# Interleaved junctions: more phase per volt, the same energy at fixed voltage and phase

A silicon phase shifter has a guide of width $w=$ 400 nm and works in the O band at $\lambda=$ 1310 nm. Two junction layouts are compared:

- **Lateral:** one junction plane runs along the middle of the guide.
- **Interleaved:** p and n sections of equal length alternate along the guide. The full period, one p section plus one n section, is $P=$ 500 nm.

Both must deliver a phase change of $\pi$ when the reverse voltage steps from 0 to $V=$ 2 V. The question is which layout takes less switching energy.

## Model and conventions

- The mode has uniform intensity over the width $w$ and height $h$ of the guide and vanishes outside. The height is assumed to be 220 nm.
- Junctions are abrupt, with equal active doping $N$ on both sides, assumed to be 10¹⁸ cm⁻³. The built-in potential $V_b$ is assumed to be 0.9 V. The relative permittivity is 11.7 (compiled value, Ioffe Institute, 300 K), and $\varepsilon$ denotes the full permittivity.
- Depletion raises the local index by an assumed 0.0014 in p material and 0.0006 in n material. The mean of the two is $\bar\delta$.
- Local phases add along the guide, reflections between sections are left out, and a rise in index counts as positive phase.
- Capacitance outside the stated junction planes is left out. Lengths are treated as continuous, with $2/P$ interleaved junctions per unit length.
- Switching energy $E$ is the energy that a supply at constant voltage $V$ delivers while charging the junctions: $E=V\,\Delta Q$.

In the depletion approximation, each side of a junction is depleted over $W/2$. Integrating the field across both sides gives $V_b+V=qNW^2/(4\varepsilon)$, so

$$W(V)=\sqrt{\frac{4\varepsilon (V_b+V)}{qN}} .$$

The width grows from 48.2 nm to 86.6 nm, an increase $\Delta W=$ 38.4 nm. The final width is below both $w$ and $P/2$, so the lateral depletion stays inside the guide and neighbouring interleaved depletion regions do not overlap.

## Wrong attempt: "interleaving cuts the energy"

**This argument is wrong and its answer is wrong.** One of its lines contains the slip.

1. In the lateral layout, the newly depleted fraction of the guide is $\Delta W/w$. A phase of $\pi$ therefore needs the length
$$L_{\rm lat}=\frac{\lambda w}{2\bar\delta\,\Delta W},$$
which is 6.83 mm.
2. The lateral junction has area $hL_{\rm lat}$. Its switching charge is $\Delta Q_{\rm lat}=\tfrac12 qN\,\Delta W\,hL_{\rm lat}$, or 4.62 pC, and its energy is 9.23 pJ.
3. Each interleaved period holds two junctions, so the newly depleted fraction is $2\Delta W/P$. The phase per length rises by
$$G=\frac{2\Delta W/P}{\Delta W/w}=\frac{2w}{P},$$
which is 1.60. The length falls to $L_{\rm int}=L_{\rm lat}/G$, or 4.27 mm.
4. The device is shorter by $G$, so its charge is smaller by $G$: $\Delta Q_{\rm int}=\Delta Q_{\rm lat}/G$.
5. At the same voltage, the energy falls to $E_{\rm lat}/G$, or 5.77 pJ.

## The symptom

The charge in line 4 is too small to produce the required phase.

Because the mode is uniform, a small volume $dU$ whose index rises by $\delta$ contributes the same phase wherever it lies in the guide:

$$d\phi=\frac{2\pi}{\lambda}\,\frac{\delta\,dU}{wh}.$$

Equal doping makes half of the newly depleted volume $U$ p-type and half n-type. The phase is therefore $\Delta\phi=2\pi\bar\delta U/(\lambda wh)$. The charge through the leads is the charge uncovered on one side of the junctions, $\Delta Q=qNU/2$. Dividing gives

$$\frac{\Delta\phi}{\Delta Q}=\frac{4\pi\bar\delta}{\lambda qNwh}.$$

Neither $P$ nor the orientation of the junctions appears. The charge claimed in line 4 thus produces a phase of $\pi/G$, or 0.625 $\pi$, instead of $\pi$.

## The faulty line

Line 4 is at fault. It shortens the device but keeps the lateral junction's charge per unit length. The extra junction planes that raise the phase per length in line 3 also store charge, and line 4 leaves them out.

## Mended derivation

**Junction area.** A length $L$ holds $2L/P$ interleaved junctions, each of area $wh$:

$$A_{\rm int}=\frac{2L}{P}\,wh=G\,hL=G\,A_{\rm lat}.$$

**Capacitance.** Differentiating the charge per area $qNW/2$ with respect to voltage gives $\varepsilon/W$. At equal length and bias,

$$C_{\rm lat}=\frac{\varepsilon hL}{W},\qquad C_{\rm int}=G\,C_{\rm lat}.$$

**Phase per volt.** At the same length and bias,

$$\left(\frac{d\phi}{dV}\right)_{\rm lat}=\frac{2\pi\bar\delta L}{\lambda w}\frac{dW}{dV},\qquad
\left(\frac{d\phi}{dV}\right)_{\rm int}=\frac{4\pi\bar\delta L}{\lambda P}\frac{dW}{dV}
=G\left(\frac{d\phi}{dV}\right)_{\rm lat}.$$

Phase per volt and capacitance carry the same factor $G$. Their ratio, the phase per charge, is unchanged.

**Energy at fixed voltage and phase.** The corrected line 4 uses the interleaved area at the shortened length:

$$\Delta Q_{\rm int}=\frac{qN\,\Delta W}{2}\,G\,h\,\frac{L_{\rm lat}}{G}=\Delta Q_{\rm lat},
\qquad E_{\rm int}=V\,\Delta Q_{\rm int}=E_{\rm lat}.$$

The interleaved device takes 9.23 pJ, the same as the lateral one. Interleaving has bought a shorter device, with no saving in switching energy.

## Size of the error

The wrong answer is 5.77 pJ and the correct one is 9.23 pJ. The attempt understates the energy by

$$1-\frac1G=1-\frac{P}{2w},$$

which is 37.5 percent for this guide. This fraction depends on $w$ and $P$ alone. The energies in picojoules belong to the model with its assumed parameters.

## Where a saving can come from

Energy falls if the larger phase per volt is used to lower the drive voltage. Keep the length at $L_{\rm lat}$ and the phase at $\pi$. The interleaved layout then needs a width change of $\Delta W/G$. With $s=\sqrt{V_b+V}-\sqrt{V_b}$, the original and reduced voltages are

$$V=2\sqrt{V_b}\,s+s^2,\qquad
V'=\frac{2\sqrt{V_b}\,s}{G}+\frac{s^2}{G^2}.$$

The reduced drive is $V'=$ 1.12 V. Equal phase requires equal charge, so the energy is $V'\Delta Q_{\rm lat}$, or 5.16 pJ. Since $G>1$, the second term of $V'$ shrinks by more than $G$, and $V'<V/G$.

The three comparisons, each as interleaved divided by lateral, are:

| Held fixed | Length | Voltage | Phase | Charge | Energy |
|---|---|---|---|---|---|
| Voltage and length | 1 | 1 | 1.60 | 1.60 | 1.60 |
| Voltage and phase | 0.625 | 1 | 1 | 1 | 1 |
| Length and phase | 1 | 0.558 | 1 | 1 | 0.558 |

An energy claim for an interleaved junction must therefore state what is held fixed. At fixed voltage, the energy per unit phase does not change. At fixed length and phase, the lower voltage supplies the saving.

The energy column of the table is extended here to other periods $P$, with the guide width $w=$ 400 nm, the built-in potential $V_b=$ 0.9 V and the lateral drive $V=$ 2 V held fixed. As the period shrinks, the energy ratio rises at fixed voltage and length, stays at 1 at fixed voltage and phase, and falls at fixed length and phase. The three curves meet at $P=2w$, where $G=1$.

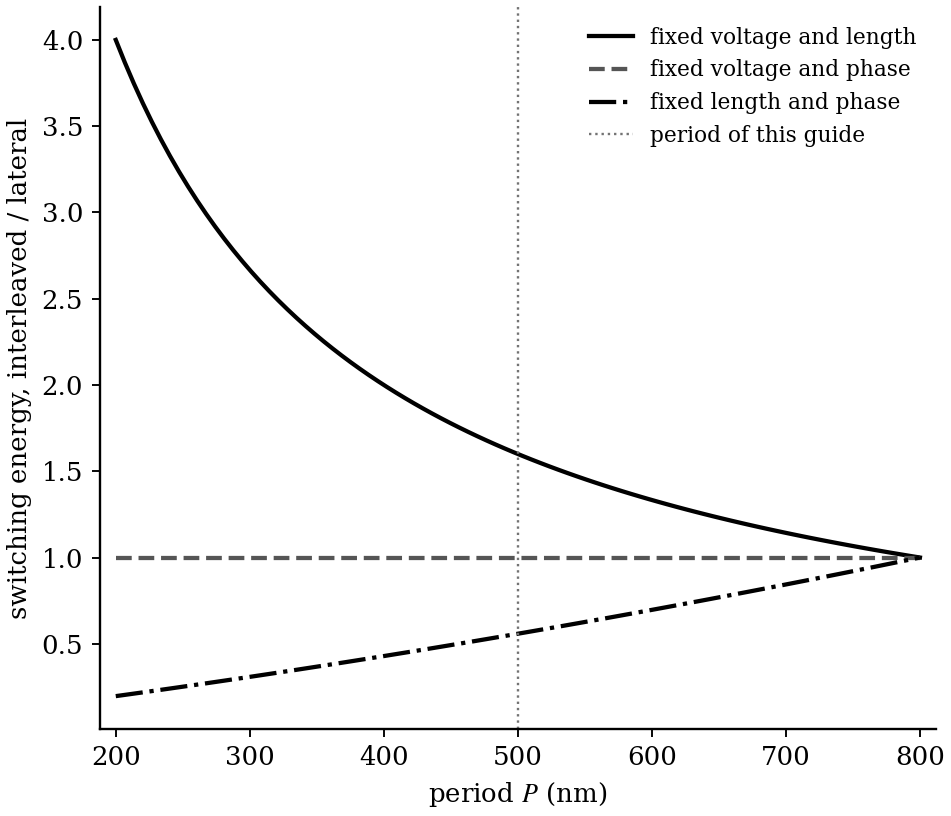

